\section*{Trench-corner oxide field when the oxide is thinner at the bottom than on the sidewall}

I am designing a SiC trench MOSFET cell. The gate corner is rounded with radius $r=$ 20 nm, the mean oxide thickness around it is $t=$ 50 nm, and the voltage across the oxide is $V=$ 20 V. For the largest oxide field I use the cylindrical formula
\begin{equation}
E_{\max}=\frac{V}{r\ln(1+t/r)},\qquad
\frac{E_{\max}}{V/t}=\frac{t/r}{\ln(1+t/r)} .
\end{equation}
This assumes a uniform oxide. Mine is 45 nm thick where the corner meets the trench bottom and 55 nm thick where it meets the sidewall. Where does uniformity enter the derivation, and how far does the maximum field move without it? Can I simply put the smallest thickness into the formula?

\subsection*{Answer}

Uniformity enters through the boundary condition on the outer oxide wall. For a smooth thickness profile with your two end values, the first correction raises the maximum field by 2.35 \%. Putting the smallest thickness into the formula gives a rise of 6.29 \%, more than twice as much. The derivation shows where the difference comes from.

\subsubsection*{Premises that stay}

Take polar coordinates $(s,\theta)$ about the centre of the rounded gate corner. The gate surface is $s=r$. The ray $\theta=0$ points to the place where the corner meets the trench bottom, and $\theta=\pi/2$ to the place where it meets the sidewall. I keep these premises:
\begin{itemize}
\item The trench edge is long and straight, so nothing depends on the coordinate along it.
\item The oxide has a uniform permittivity and contains no charge, so the potential $\phi$ obeys Laplace's equation.
\item The gate is at $\phi=V>0$, and the interface between oxide and SiC is an equipotential at $\phi=0$.
\item No flux crosses the two end rays, so $\partial\phi/\partial\theta=0$ at $\theta=0$ and $\theta=\pi/2$.
\end{itemize}
I write $b=r+t$ for the mean radius of the outer wall and $L=\ln(b/r)=\ln(1+t/r)$. The symbol $E$ denotes the outward radial field $-\partial\phi/\partial s$. On the gate, an equipotential, it is the whole field.

\subsubsection*{Where uniform thickness enters}

If the thickness is uniform, the outer wall is the circle $s=b$. Neither boundary value then depends on $\theta$, and the solution is
\begin{equation}
\phi_0(s)=\frac{V}{L}\ln\frac{b}{s},\qquad E_0(s)=\frac{V}{Ls} .
\end{equation}
This field is largest at $s=r$, which gives your formula. In your geometry the corner field is $E_0(r)=$ 0.798 V/nm, against a planar field $V/t=$ 0.400 V/nm. The enhancement factor is 2.00.

Now let the outer wall be $s=b+h(\theta)$. The potential $\phi_0$ still satisfies Laplace's equation and the gate condition, but it no longer vanishes on the wall. The condition that fails is
\begin{equation}
\phi\bigl(b+h(\theta),\theta\bigr)=0 ,
\end{equation}
and repairing it brings in a potential that depends on $\theta$.

Your two thicknesses fix $h$ at the ends of the corner. Between them I assume the smooth profile
\begin{equation}
h(\theta)=-\delta\cos 2\theta,\qquad \delta= 5\ \mathrm{nm} .
\end{equation}
It has zero mean over the corner, so $t$ remains the mean thickness, and it has zero slope at both end rays.

\subsubsection*{The first correction}

Write $\phi=\phi_0+\phi_1+\phi_2+\dots$, where $\phi_k$ is of order $\delta^k$. Expanding the wall condition about $s=b$ gives, at first order,
\begin{equation}
\phi_1(b,\theta)=-h\,\phi_0'(b)=\frac{V}{bL}\,h(\theta) .
\end{equation}
The correction must also vanish on the gate. For the angular dependence $\cos2\theta$, the radial solutions of Laplace's equation are $s^2$ and $s^{-2}$. The combination that vanishes at $s=r$ is proportional to $\sinh[2\ln(s/r)]$, so
\begin{equation}
\phi_1(s,\theta)=-\frac{V\delta}{bL}\,
\frac{\sinh[2\ln(s/r)]}{\sinh 2L}\,\cos2\theta .
\end{equation}
Its radial derivative at $s=r$ contains the factor $2/(r\sinh2L)$. Adding the resulting field to $E_0(r)=V/(rL)$ gives
\begin{equation}
E(r,\theta)=\frac{V}{rL}\,\bigl[1+\kappa\cos2\theta\bigr],\qquad
\kappa=\frac{2\delta}{b\sinh2L}=\frac{4\,\delta\, b\, r^2}{b^4-r^4} .
\end{equation}

On the gate, the largest value lies at $\theta=0$, where the oxide is thinnest. The maximum over the whole oxide also lies there for small enough $\delta$. The unperturbed field has the strictly negative slope $-V/(Ls^2)$ throughout the oxide, and a sufficiently small smooth perturbation leaves that slope negative. The tangential field is of order $\delta$ and changes the magnitude of the field at order $\delta^2$. To first order, therefore,
\begin{equation}
E_{\max}=\frac{V}{r\ln(1+t/r)}\left[1+\frac{4\,\delta\,(r+t)\,r^2}{(r+t)^4-r^4}\right],\qquad \delta>0 .
\end{equation}
If the sidewall were the thinner side, $\delta$ would be negative. The maximum would move to $\theta=\pi/2$, and $|\delta|$ would replace $\delta$ in the bracket.

As a check, let $t/r\to0$ with $\delta/t$ held fixed and small. The correction then tends to $\delta/t$, which is the first-order change of the planar field $V/(t-\delta)$.

\subsubsection*{Its size in your trench}

The numbers give $\kappa=$ 0.0235, a rise of 2.35 \%. The maximum field goes from 0.798 V/nm to 0.817 V/nm. Since $\kappa$ does not contain $V$, the percentage is the same at any voltage for which the premises hold.

Putting the local thickness $t-\delta$ into the uniform formula gives, to first order, a relative rise of $\delta/(bL)$. The derived correction is smaller by the factor
\begin{equation}
\frac{\kappa}{\delta/(bL)}=\frac{2L}{\sinh2L}= 0.412 .
\end{equation}
This factor is below one for every $t>0$, because $\sinh x>x$ for $x>0$. The local substitution treats the whole outer wall as if it had moved inward by $\delta$. In your trench the wall moves inward near the bottom and outward near the sidewall, and the angular variation of the potential decays on its way from the wall to the gate.

\subsubsection*{Does the first order suffice here?}

The next order answers this. At second order, the wall condition reads
\begin{equation}
\phi_2(b,\theta)=-h\,\frac{\partial\phi_1}{\partial s}\bigg|_{b}-\frac{h^2}{2}\phi_0''(b)
=-\frac{V h^2}{b^2L}\left(\frac12+2\coth2L\right) .
\end{equation}
Since $h^2=\delta^2(1+\cos4\theta)/2$, this boundary value has a constant part and a part in $\cos4\theta$. The radial functions that carry them to the gate are $\ln(s/r)/L$ and $\sinh[4\ln(s/r)]/\sinh4L$. Differentiating at $s=r$ and setting $\theta=0$ gives the second-order relative change
\begin{equation}
\kappa_2=\frac{\delta^2}{2b^2}\left(\frac12+2\coth2L\right)
\left(\frac1L+\frac{4}{\sinh4L}\right) .
\end{equation}
Here it equals 0.549 \%, less than a third of the first correction. The two orders together raise the gate field at $\theta=0$ by 2.90 \%.

A solution at the full value of $\delta$ tests the expansion. Take
\begin{equation}
\frac{\phi}{V}=1-c_0\frac{\ln(s/r)}{L}
-\sum_{m=1}^{5}c_m\frac{\sinh[2m\ln(s/r)]}{\sinh2mL}\cos2m\theta .
\end{equation}
Each term satisfies Laplace's equation and the end-ray conditions, and the sum equals one on the gate. The six coefficients follow from requiring $\phi=0$ at the six wall points with $\theta=(2i+1)\pi/24$, $i=0,\dots,5$. The gate field at $\theta=0$ then exceeds the uniform value by 2.94 \%.

Compared with this solution at the full value of $\delta$, the smallest thickness in the uniform formula gives too large a rise, while the first-order correction gives one that is somewhat too small. The figure shows the three rises at $\theta=0$ against $\delta$ for the cosine profile, with $r=$ 20 nm and $t=$ 50 nm held fixed. The first-order line stays close to the solution at small $\delta$ and falls further below it as $\delta$ grows.

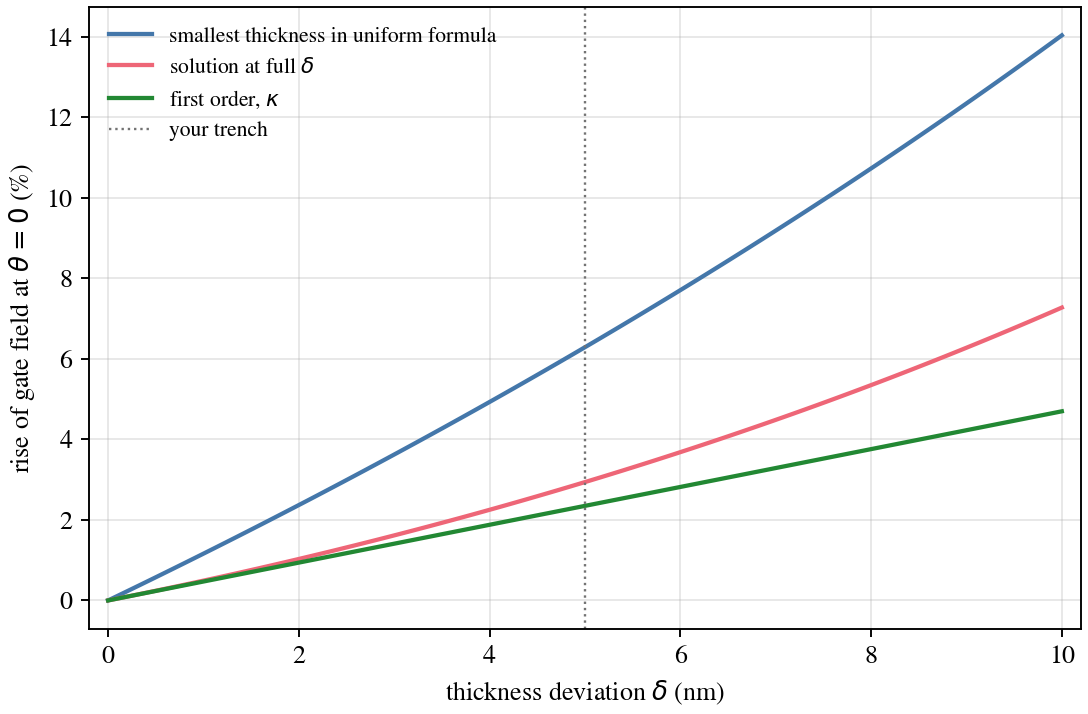

\subsubsection*{How much depends on the assumed profile?}

Two end thicknesses do not determine the profile between them. For a general profile, use the cosine series
\begin{equation}
h(\theta)=h_0+\sum_{m\ge1}h_m\cos2m\theta .
\end{equation}
The first-order problem is linear in $h$, so the terms can be treated one by one:
\begin{equation}
\frac{E(r,\theta)}{E_0(r)}=1-\frac{h_0}{bL}-\sum_{m\ge1}\frac{2m\,h_m}{b\sinh2mL}\cos2m\theta .
\end{equation}

Suppose the thickness rises linearly with $\theta$ between your two values, so that $h=-\delta(1-4\theta/\pi)$. Then $h_m=-8\delta/(\pi^2m^2)$ for odd $m$, and the other coefficients vanish. Summing the terms $m=1,3,5$ gives a rise of 1.91 \% at $\theta=0$, compared with 2.35 \% for the cosine profile.

\subsubsection*{Adding oxide on the trench bottom}

The same series covers a cell in which the sidewall end keeps the thickness $t$ and the bottom end is thickened to $t+2\delta$. With $h=\delta(1+\cos2\theta)$, the largest gate field lies at the sidewall end, $\theta=\pi/2$, and its relative change is
\begin{equation}
-\frac{\delta}{bL}+\frac{2\delta}{b\sinh2L}
=-\frac{\delta}{bL}\left(1-\frac{2L}{\sinh2L}\right)<0 .
\end{equation}
For $2\delta=$ 10 nm of extra oxide on the bottom, the maximum field falls by 3.35 \% to first order, although the oxide at the sidewall end has not become thicker.

So for your trench, keep the mean thickness in the cylindrical formula and multiply the result by $1+\kappa$. The smallest thickness belongs in that formula when it applies around the whole corner.